\section*{Neighbour interference of small contacts under annular light}

\textbf{Question.} A small contact has four equal neighbours at a centre distance of 300 nm. It is printed dry with ArF light of wavelength 193 nm, a numerical aperture of 0.75 and a thin ring source of radius $\sigma=0.75$. How does the intensity at its centre respond if I change one thing at a time: the ring radius, the distance, the phase of the neighbours, or the medium above the wafer?

\subsection*{Premises and the result I use}

All lengths are at wafer scale. The imaging is scalar, in focus and free of aberrations, with a uniform circular pupil. The radius $\sigma$ is the numerical aperture of the ring divided by that of the lens, $\mathrm{NA}$. The mask is opaque except for identical openings, each so small that it acts as a point and transmits the same amplitude for every source direction. The four neighbours sit at $\pm p$ on the $x$ and $y$ axes.

With $v=2\pi\,\mathrm{NA}\,p/\lambda$, one neighbour contributes at the centre the amplitude, relative to that of the central contact,
\begin{equation}
a=2\int_0^1 J_0(v\rho)\,\rho\,d\rho=\frac{2J_1(v)}{v}.
\end{equation}
A source point at azimuth $\varphi$ on the ring gives neighbour $j$, at azimuth $\varphi_j$, the extra phase $\sigma v\cos(\varphi-\varphi_j)$. The relative amplitude at the centre is therefore
\begin{equation}
A(\varphi)=1+a\sum_{j=1}^{N}e^{i\sigma v\cos(\varphi-\varphi_j)} .
\end{equation}
Different source points are mutually incoherent, so I average $|A|^2$ over $\varphi$. Each single exponential averages to $J_0(\sigma v)$. A product of two neighbours separated by $d_{jk}$ averages to $J_0(\sigma v d_{jk}/p)$. Relative to the isolated contact, the intensity change is
\begin{equation}
G=\frac{\Delta I}{I}=2N\,a\,J_0(\sigma v)+a^2S,
\qquad S=\sum_{j,k=1}^{N}J_0\!\left(\frac{\sigma v d_{jk}}{p}\right).
\label{eq:G}
\end{equation}
For the four neighbours on the axes,
\begin{equation}
S=4+8J_0(\sqrt2\,\sigma v)+4J_0(2\sigma v).
\end{equation}
The first term of \eqref{eq:G} is the first-order neighbour interference. The second is the neighbours' own light. Since $S$ is the average of a squared modulus, the second term cannot be negative. A negative first term thus lowers the dose at fixed exposure time if it also outweighs the second:
\begin{equation}
a\,J_0(\sigma v)<0,\qquad 2N\,|J_0(\sigma v)|>|a|\,S .
\label{eq:loss}
\end{equation}

\subsection*{Where the setting stands}

I get $v=7.325$ and $\sigma v=5.494$. The second positive zero of $J_1$ is at $7.0156$ and the second zero of $J_0$ is at $5.5201$. So $v$ has passed its zero, which makes $a$ positive, while $\sigma v$ has not yet reached its own, which leaves $J_0(\sigma v)$ negative.

The first-order term is $-0.176$\,\% and the neighbours' own light adds $0.303$\,\%. The sum is $G=0.127$\,\%: a small gain, although the first-order term is negative.

\subsection*{Predictions by reasoning}

\textbf{Ring radius to 0.70 or 0.80.} The amplitude $a$ does not contain $\sigma$, so the lever is $J_0(\sigma v)$, which rises with its argument here. A smaller ring must make the first-order term more negative, and a larger ring must turn it positive. I hold $a^2S$ fixed and estimate the size from
\begin{equation}
\delta G\approx-2N\,a\,v\,J_1(\sigma v)\,\delta\sigma .
\end{equation}
This predicts $-2.45$\,\% for the smaller ring and $2.45$\,\% for the larger one, in units of the isolated contact's intensity.

\textbf{Distance to 290 nm or 310 nm.} Now both factors move. At the larger distance $v$ and $\sigma v$ lie beyond their zeros, both factors are positive, and the centre gains. At the smaller distance $a$ is still positive but close to zero, and $J_0(\sigma v)$ is negative. The neighbours' own light carries the factor $a^2$, the interference the factor $a\,J_0(\sigma v)$. At the smaller distance $a$ is smaller and $|J_0(\sigma v)|$ larger than at the start, so the negative term should win. For the size I replace both functions by their tangents at the zeros $j_1$ of $J_1$ and $j_0$ of $J_0$ named above:
\begin{equation}
a\approx\frac{2J_0(j_1)\,(v-j_1)}{v},\qquad
J_0(\sigma v)\approx-J_1(j_0)\,(\sigma v-j_0).
\end{equation}
With $S$ kept at its starting value, the predicted changes of $G$ are $-0.427$\,\% for the smaller distance and $2.72$\,\% for the larger.

\textbf{Neighbours in opposite phase.} A phase of $\pi$ in all four neighbour openings replaces $a$ by $-a$. The interference term changes sign and $a^2S$ stays. The change of $G$ is minus twice the original first-order term, $0.351$\,\%, a gain.

\textbf{Liquid above the wafer, $\mathrm{NA}$ and $\sigma$ kept.} I take a model liquid with an assumed refractive index $n=1.44$. The wavelength in it is $\lambda/n$, and the sine of the marginal angle is $\mathrm{NA}/n$. The index cancels:
\begin{equation}
v=\frac{2\pi p}{\lambda/n}\,\frac{\mathrm{NA}}{n}=\frac{2\pi\,\mathrm{NA}\,p}{\lambda}.
\end{equation}
Under the stated premises the predicted change is zero.

\subsection*{Calculation}

I now evaluate \eqref{eq:G} in full for each case, with $a$ replaced by $-a$ for the opposite phase. The changes are differences from the starting value of $G$; all entries are in percent of the isolated contact's intensity.

\begin{center}
\begin{tabular}{lrrr}
Change & Predicted & Calculated & New $G$\\
\hline
$\sigma=0.70$ & $-2.45$ & $-2.45$ & $-2.32$\\
$\sigma=0.80$ & $2.45$ & $2.31$ & $2.43$\\
$p=290$ nm & $-0.427$ & $-0.429$ & $-0.302$\\
$p=310$ nm & $2.72$ & $2.35$ & $2.48$\\
Opposite phase & $0.351$ & $0.351$ & $0.479$\\
Liquid, same $\mathrm{NA}$ & 0 & 0 & $0.127$\\
\end{tabular}
\end{center}

All signs come out as predicted. The two ring estimates agree with the full values to within a tenth, the two distance estimates to within a fifth.

The unequal response to equal steps in distance follows from the two zeros. Writing \eqref{eq:G} as $G=a\,[2N J_0(\sigma v)+aS]$, I find one sign change where $a=0$, at $p=287.3$ nm, and another where the bracket vanishes, at $p=299.1$ nm. The smaller trial distance lies between them and loses dose. The starting distance lies 0.89 nm above the upper one. The first-order term alone would put that upper sign change at $p=301.4$ nm and would assign the starting distance to the losing side.

The total $G$ crosses zero on its way up at a smaller distance than the first-order term does, because the neighbours' own light lifts it. The curves show $G$ and its two terms from \eqref{eq:G} against the centre distance, for neighbours in phase, with $\lambda=193$ nm, $\mathrm{NA}=0.75$ and $\sigma=0.75$ held fixed. The smaller trial distance lies in the dip where dose is lost, the starting distance just beyond its upper edge.

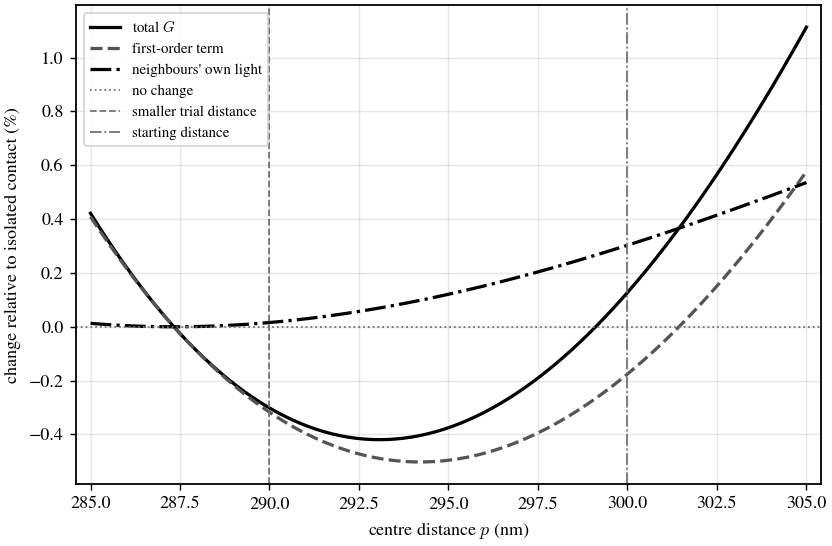

My answer for this model is therefore: shrinking the ring or the distance by the chosen step costs dose, enlarging either gains dose, reversing the neighbours' phase gains dose, and the liquid at fixed $\mathrm{NA}$ changes nothing. The sign of the total is decided by \eqref{eq:loss}, with both terms kept.